\section*{Minimum pH for plating without hydrogen: a worked mistake}

The attempt below is \textbf{wrong}: it turns a correct thermodynamic threshold into a claim about a rate.

\subsection*{Model and conventions}

Potentials refer to the standard hydrogen electrode at the bath temperature $T$. Cathodic currents are positive, $f=F/RT$, $\mathrm{pH}=-\log_{10}a_{\mathrm{H^+}}$, and $p_{\mathrm{H_2}}$ is the pressure of ideal hydrogen gas in bar. The deposit is pure, activities at the cathode equal those in the bath, and two reactions share the current: $\mathrm{M}^{n+}+n\,e^-\to\mathrm{M}$ and $2\,\mathrm{H^+}+2\,e^-\to\mathrm{H_2}$.

Our setting is a model Watts nickel bath with $n=2$, nickel ion activity $a_M=1$, $p_{\mathrm{H_2}}=1$, $T=298.15$~K and pH~3, run at a current density $j=100$~A/m$^2$. The standard potential is assumed to be $E^0=-0.25$~V. The numerical results belong to this model. We want the current efficiency $\Phi=j_M/j$, the share of the current that deposits metal.

\subsection*{The wrong attempt}

The Nernst equation gives the two equilibrium potentials:
\begin{equation}
E_M=E^0+\frac{\ln a_M}{nf},\qquad
E_H=-\frac{\mathrm{pH}\,\ln 10+\tfrac12\ln p_{\mathrm{H_2}}}{f}.
\label{eq:nernst}
\end{equation}
Reversible deposition lies above the hydrogen line, $E_M>E_H$, if and only if
\begin{equation}
\mathrm{pH}>\mathrm{pH}^*=-\frac{1}{\ln 10}\left[\frac{FE^0}{RT}+\frac1n\ln a_M+\frac12\ln p_{\mathrm{H_2}}\right].
\label{eq:threshold}
\end{equation}
Here $\mathrm{pH}^*=4.23$. Our bath is below this threshold, and the hydrogen line lies above the nickel line by
\begin{equation}
\Delta=E_H-E_M=\frac{\ln 10}{f}\,(\mathrm{pH}^*-\mathrm{pH}),
\label{eq:gap}
\end{equation}
which is 72.5~mV. The attempt now argues: ``A falling cathode potential reaches $E_H$ first. Hydrogen must therefore evolve, and it takes up the current before nickel can deposit.'' It concludes
\begin{equation}
j_H=j,\qquad j_M=0,\qquad \Phi=0\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:wrong} contains no rate constant, so it predicts the same hydrogen flow however slow the hydrogen reaction is. To test it, give each two-electron reaction an assumed Butler--Volmer law at the cathode potential $E$:
\begin{equation}
j_k=j_{0,k}\left[e^{\alpha f\eta_k}-e^{-(2-\alpha)f\eta_k}\right],\qquad
\eta_k=E_k-E,\qquad k=M,H.
\label{eq:bv}
\end{equation}
We assume a common transfer coefficient $\alpha=0.5$ and, at this bath composition, exchange current densities $j_{0,M}=0.1$~A/m$^2$ and $j_{0,H}=0.001$~A/m$^2$.

If no nickel deposits, then $E\ge E_M$ and hence $\eta_H\le\Delta$. Each $j_k$ increases with $\eta_k$, so
\begin{equation}
j_H\le j_{0,H}\left[e^{\alpha f\Delta}-e^{-(2-\alpha)f\Delta}\right].
\label{eq:cap}
\end{equation}
This bound is 0.00409~A/m$^2$, against the imposed 100~A/m$^2$. The wrong answer leaves nearly all the current without a reaction to carry it.

\subsection*{The faulty line}

Equations~\eqref{eq:nernst}--\eqref{eq:gap} stand. The fault is ``hydrogen must therefore evolve'', used as a statement of rate in Eq.~\eqref{eq:wrong}. The Gibbs energy change per mole of hydrogen is $-2F\eta_H$, so $\Delta>0$ makes hydrogen formation \emph{allowed} wherever nickel deposits. Its rate also depends on $j_{0,H}$, which is absent from the Nernst equation. To carry the whole current, hydrogen would need an overpotential of 592~mV, whereas nickel starts to deposit once $\eta_H$ exceeds 72.5~mV.

\subsection*{The mended derivation}

Both reactions run at one potential, and their currents add:
\begin{equation}
j_M+j_H=j,\qquad \eta_H=\eta_M+\Delta.
\label{eq:balance}
\end{equation}
The sum increases with $\eta_M$, and $j$ exceeds the bound in Eq.~\eqref{eq:cap}, so there is a single solution, with $\eta_M>0$. Dividing the two rate laws gives
\begin{equation}
\frac{j_H}{j_M}=r\,\frac{1-e^{-2f\eta_H}}{1-e^{-2f\eta_M}},\qquad
r=\frac{j_{0,H}}{j_{0,M}}\,10^{\alpha(\mathrm{pH}^*-\mathrm{pH})}.
\label{eq:ratio}
\end{equation}
For $e^{-2f\eta_M}\ll1$ and $\Delta>0$ both reverse terms drop out, leaving
\begin{equation}
\Phi=\frac{1}{1+r},\qquad
\eta_M=\frac{1}{\alpha f}\ln\frac{j}{j_{0,M}(1+r)}.
\label{eq:result}
\end{equation}
At any fixed pH below $\mathrm{pH}^*$, the hydrogen share $r/(1+r)$ is positive but tends to zero as $j_{0,H}\to0$. Slow kinetics can thus suppress it below any chosen level.

The current efficiency falls from nearly 100\,\% to nearly zero as the hydrogen reaction gets faster, although the thermodynamic gap stays at $\Delta=72.5$~mV throughout. The curve is $\Phi$ from Eq.~\eqref{eq:result} against $j_{0,H}$, at fixed pH~3, $\alpha=0.5$ and $j_{0,M}=0.1$~A/m$^2$. The two reactions share the current equally at $j_{0,H}=0.024$~A/m$^2$, well above the model bath's 0.001~A/m$^2$, and the wrong answer $\Phi=0$ is approached only for much faster hydrogen kinetics still.

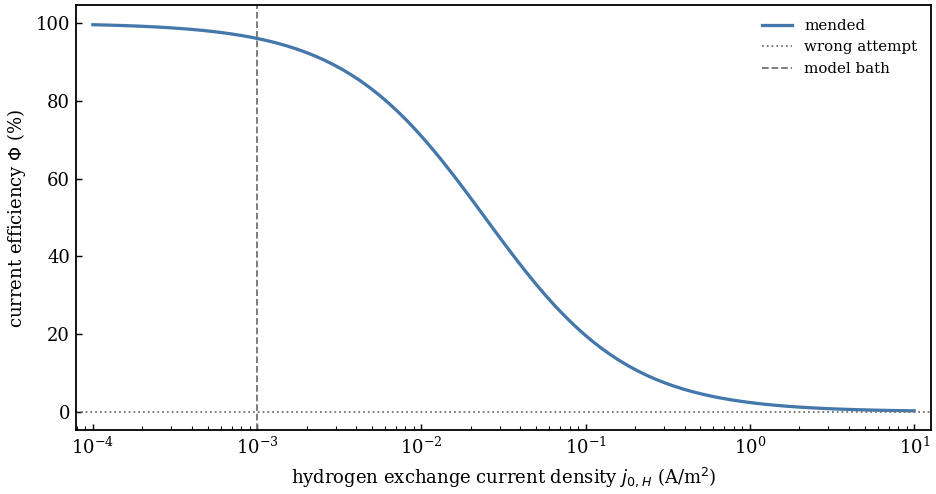

Equation~\eqref{eq:threshold} is a guarantee in the other direction: above $\mathrm{pH}^*$, net hydrogen evolution at the pressure $p_{\mathrm{H_2}}$ is impossible at $E=E_M$. At a finite nickel overpotential the same guarantee needs $\eta_H<0$, that is, $\mathrm{pH}>\mathrm{pH}^*+f\eta_M/\ln10$.

\subsection*{Size of the error}

In the model bath $r=0.0410$, $\eta_M=353$~mV and $\eta_H=425$~mV. Equation~\eqref{eq:result} agrees with a numerical solution of Eqs.~\eqref{eq:bv} and~\eqref{eq:balance} to better than one part in a million.

By Faraday's law, a run of duration $t$ yields $j_Ht/2F$ moles of hydrogen and $j_Mt/2F$ moles of nickel per unit area. For $t=3600$~s and a nickel atomic mass of 58.69~amu:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Current efficiency (\%) & 0 & 96.1 \\
Hydrogen current density (A/m$^2$) & 100 & 3.94 \\
Hydrogen formed (mol/m$^2$) & 1.87 & 0.0735 \\
Nickel deposited (g/m$^2$) & 0 & 105 \\
\hline
\end{tabular}
\end{center}

The attempt overestimates the hydrogen by the factor $(1+r)/r=25.4$. It predicts no deposit in a bath that, 1.23 pH units below the threshold, puts 96.1\,\% of its current into nickel.